# How fast does the neighbour charging current die away in a virtual-ground flash row?

## Question

In a segmented virtual-ground array, adjacent cells on a word line share a local bit line. I am modelling a read in which line 0 is connected to the sense amplifier. The cell being read lies to its left, with its far line grounded. Lines 1, 2, 3, … to the right are left floating. If the cells between them are on, the amplifier also supplies a sneak current that charges these lines.

My data are:

- Each local bit line has a capacitance $C$ = 50 fF to ground. I assume no capacitance between lines.
- Each on-cell is a linear resistor with an assumed value $R$ = 40 kΩ, and an off-cell is assumed to be an open circuit. The word line is on before the read begins.
- All floating lines start at zero potential. At $t=0$ an ideal source steps line 0 to $V$ = 1 V and holds it there.

I would like to know:

**(a)** What is the sneak current for an infinitely long row of on-cells? Is it $(V/R)\,e^{-t/RC}$?

**(b)** How large is it at the sensing time $t_s$ = 20 ns, and how much charge has entered the row by then?

**(c)** How long must I wait for it to fall to a limit $I_{\rm lim}$ = 2.5 µA?

**(d)** What changes if an off-cell ends the run after 1, 4 or 16 floating lines?

## Answer

Your exponential holds for a single floating line. In the infinite row each line passes charge on to the next, and the current decays as $t^{-1/2}$ at late times. All numbers below belong to your model, whose scales of time and current are

$$RC=(40\ \text{kΩ})(50\ \text{fF})=2\ \text{ns},\qquad \frac VR=\frac{1\ \text{V}}{40\ \text{kΩ}}=25\ \text{µA}.$$

Because the source fixes the potential of line 0, the circuits on its two sides are independent, and the sneak current adds to the current of the cell being read. The charge $CV$ on line 0 itself is delivered during the step and is not counted in what follows.

### (a) The current into the infinite row

Let $V_n$ be the potential of line $n$, with $V_0=V$ for $t>0$. Let

$$J_n=\frac{V_n-V_{n+1}}{R},\qquad n\ge 0,$$

be the current from line $n$ to line $n+1$. The sneak current is $I_{\rm sn}=J_0$. Charge conservation on each floating line gives

$$C\,\frac{dV_n}{dt}=J_{n-1}-J_n,\qquad n\ge1 .$$

Introduce the dimensionless variables $u=t/(RC)$ and $j_n=RJ_n/V$. Differentiating the definition of $J_n$, and using $dV_0/dt=0$ for the first cell, gives

$$\frac{dj_n}{du}=j_{n-1}-2j_n+j_{n+1}\quad(n\ge1),\qquad \frac{dj_0}{du}=j_1-j_0 .\tag{1}$$

Just after the step the whole voltage lies across the first cell, so $j_0=1$ and all other $j_n$ vanish.

The equation for $j_0$ takes the same form as the others if we define $j_{-1}=j_0$. We therefore extend the row by fictitious mirror currents $j_{-1-n}=j_n$. The extended problem obeys the first equation of (1) for all integers $n$ and starts from $j_{-1}=j_0=1$. Both the equation and this initial state have the mirror symmetry, so the solution keeps it.

The Fourier series $G(\theta,u)=\sum_n j_n e^{-in\theta}$ turns the extended problem into

$$\frac{\partial G}{\partial u}=-2(1-\cos\theta)\,G,\qquad G(\theta,0)=1+e^{i\theta}.$$

Solving this and inverting the series gives

$$j_n(u)=\frac1\pi\int_0^\pi\left[\cos n\theta+\cos(n+1)\theta\right]e^{-2u(1-\cos\theta)}\,d\theta .\tag{2}$$

The modified Bessel functions of integer order have the representation $I_n(x)=\frac1\pi\int_0^\pi e^{x\cos\theta}\cos n\theta\,d\theta$. Hence $j_n=e^{-2u}[I_n(2u)+I_{n+1}(2u)]$, and $n=0$ gives

$$\boxed{I_{\rm sn}(t)=\frac VR\,f(u),\qquad f(u)=e^{-2u}\left[I_0(2u)+I_1(2u)\right],\qquad u=\frac{t}{RC}.}\tag{3}$$

Since $I_0(0)=1$ and $I_1(0)=0$, the current starts at $V/R$.

**Late decay.** Put $n=0$ in (2) and substitute $y=2\sin(\theta/2)$. Then $2(1-\cos\theta)=y^2$, $1+\cos\theta=2(1-y^2/4)$ and $d\theta=dy/\sqrt{1-y^2/4}$, so

$$f(u)=\frac2\pi\int_0^2\sqrt{1-\frac{y^2}{4}}\;e^{-uy^2}\,dy .\tag{4}$$

The integrand is positive and decreases with $u$, so the current falls monotonically. Replacing the square root by 1 and extending the range to infinity increases the integral, which proves $f(u)<1/\sqrt{\pi u}$ for $u>0$.

For large $u$, Watson's lemma lets us expand the square root as $1-y^2/8+\dots$ and integrate term by term to infinity:

$$f(u)=\frac{1}{\sqrt{\pi u}}\left[1-\frac{1}{16u}+O(u^{-2})\right].\tag{5}$$

The leading term is therefore both the late-time law and an upper bound:

$$\boxed{I_{\rm late}(t)=V\sqrt{\frac{C}{\pi Rt}}.}\tag{6}$$

The units agree, since $\text{F}/(\text{Ω}\,\text{s})=\text{Ω}^{-2}$ and volts per ohm are amperes.

### (b) Current and charge at the sensing time

At $t_s$ the scaled time is $u$ = 10, and (3) gives

$$I_{\rm sn}(t_s)=(25\ \text{µA})\times 0.1773=4.43\ \text{µA}.$$

This exceeds your limit. The first floating line has reached $V_1=V-RI_{\rm sn}$ = 0.823 V. The table follows the approach of (3) to (6).

| $t$ (ns) | $I_{\rm sn}$ (µA) | $I_{\rm late}$ (µA) |
|---|---|---|
| 0.2 | 22.73 | 44.60 |
| 2 | 13.09 | 14.10 |
| 20 | 4.432 | 4.460 |
| 200 | 1.410 | 1.410 |

The charge that has entered the row is $Q=CV\int_0^u f(u')\,du'$. With $x=2u$, the relations $I_0'=I_1$ and $(xI_1)'=xI_0$ give

$$\frac{d}{dx}\left[xe^{-x}(I_0+I_1)\right]=e^{-x}I_0,\qquad \frac{d}{dx}\left[e^{-x}I_0\right]=e^{-x}(I_1-I_0).$$

Twice the first expression plus the second equals $f$. Integrating with $du=dx/2$ and $Q(0)=0$ yields

$$Q=CV\left[2u\,f(u)+\frac{e^{-2u}I_0(2u)-1}{2}\right].\tag{7}$$

At the sensing time,

$$Q=(50\ \text{fC})\times 3.09=155\ \text{fC}.$$

The row has thus taken the charge of 3.09 fully charged bit lines.

### (c) The waiting time

Because $f$ falls monotonically from 1 to 0, the equation $f(u)=RI_{\rm lim}/V$ = 0.100 has a single root. Solving it numerically gives $u$ = 31.7, so

$$t_{\rm lim}=RC\,u=63.41\ \text{ns}.$$

Setting the upper bound (6) equal to $I_{\rm lim}$ gives a sufficient waiting time in closed form:

$$t_{\rm lim}<t_b=\frac{CV^2}{\pi RI_{\rm lim}^2}=\frac{(50\ \text{fF})(1\ \text{V})^2}{\pi\,(40\ \text{kΩ})(2.5\ \text{µA})^2}=63.66\ \text{ns}.$$

Squaring (5) gives $\pi uf^2\simeq1-1/(8u)$, so the root lies below $t_b$ by about $RC/8$ = 0.250 ns. The sufficient waiting time is proportional to the local bit-line capacitance, and halving the current limit multiplies it by four.

The time $t$ runs along a logarithmic axis in the plot, which compares the current (3) of the infinite row with your exponential and with the late-time law (6), for $R$ = 40 kΩ, $C$ = 50 fF and $V$ = 1 V. The current follows the exponential only at times well below $RC$ = 2 ns, and after a few $RC$ it merges with the late-time law from below. At $t_s$ the exponential has practically vanished, whereas the infinite row still draws 4.43 µA and reaches $I_{\rm lim}$ only at 63.4 ns.

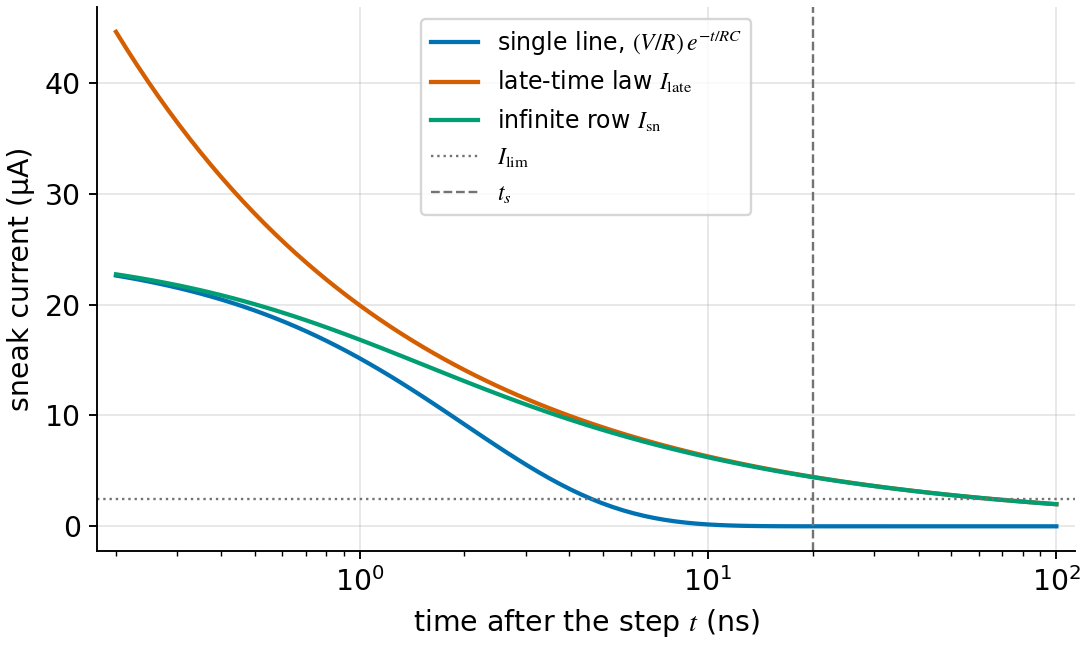

### (d) A run ended by an off-cell

Suppose that $N$ floating lines are connected and the cell between lines $N$ and $N+1$ is off. Equations (1) then hold for $n=0,\dots,N-1$, with $j_N=0$.

The modes $\cos[(n+\tfrac12)\theta]$ satisfy $j_{-1}=j_0$ and decay in $u$ at the rate $4\sin^2(\theta/2)$. The condition $j_N=0$ selects

$$\theta_k=\frac{(2k-1)\pi}{2N+1},\qquad k=1,\dots,N .$$

These modes are eigenvectors of a symmetric matrix with distinct eigenvalues, so they are orthogonal. Their squared norm is

$$\sum_{n=0}^{N-1}\cos^2\left[(n+\tfrac12)\theta_k\right]=\frac N2+\frac{\sin 2N\theta_k}{4\sin\theta_k}=\frac{2N+1}{4}.$$

The initial state, with $j_0=1$ and all other currents zero, therefore contains mode $k$ with amplitude $4\cos(\theta_k/2)/(2N+1)$. Summing the modes at $n=0$ gives

$$I_{\rm sn}^{(N)}(t)=\frac VR\,\frac{4}{2N+1}\sum_{k=1}^{N}\cos^2\frac{\theta_k}{2}\,\exp\left(-4u\sin^2\frac{\theta_k}{2}\right).\tag{8}$$

For $N=1$ we have $\theta_1=\pi/3$, and (8) reduces to your $(V/R)\,e^{-t/RC}$. For any finite $N$ the final decay is exponential, with the time constant of the slowest mode,

$$\tau_N=\frac{RC}{4\sin^2(\theta_1/2)} .$$

Evaluating (8) at $t_s$, and solving it for the time at which the current equals $I_{\rm lim}$, gives:

| Floating lines $N$ | $\tau_N$ (ns) | Current at $t_s$ (µA) | Time to reach $I_{\rm lim}$ (ns) |
|---|---|---|---|
| 1 | 2 | 0.00113 | 4.605 |
| 4 | 16.6 | 3.23 | 24.23 |
| 16 | 221 | 4.43 | 63.35 |
| infinite | power-law decay | 4.43 | 63.41 |

The sneak current thus depends on the data stored beside the cell being read. At $t_s$ your limit is met with one connected floating line and exceeded with four. With 16 lines the waiting time is just 0.089 % shorter than the 63.4 ns of the infinite row.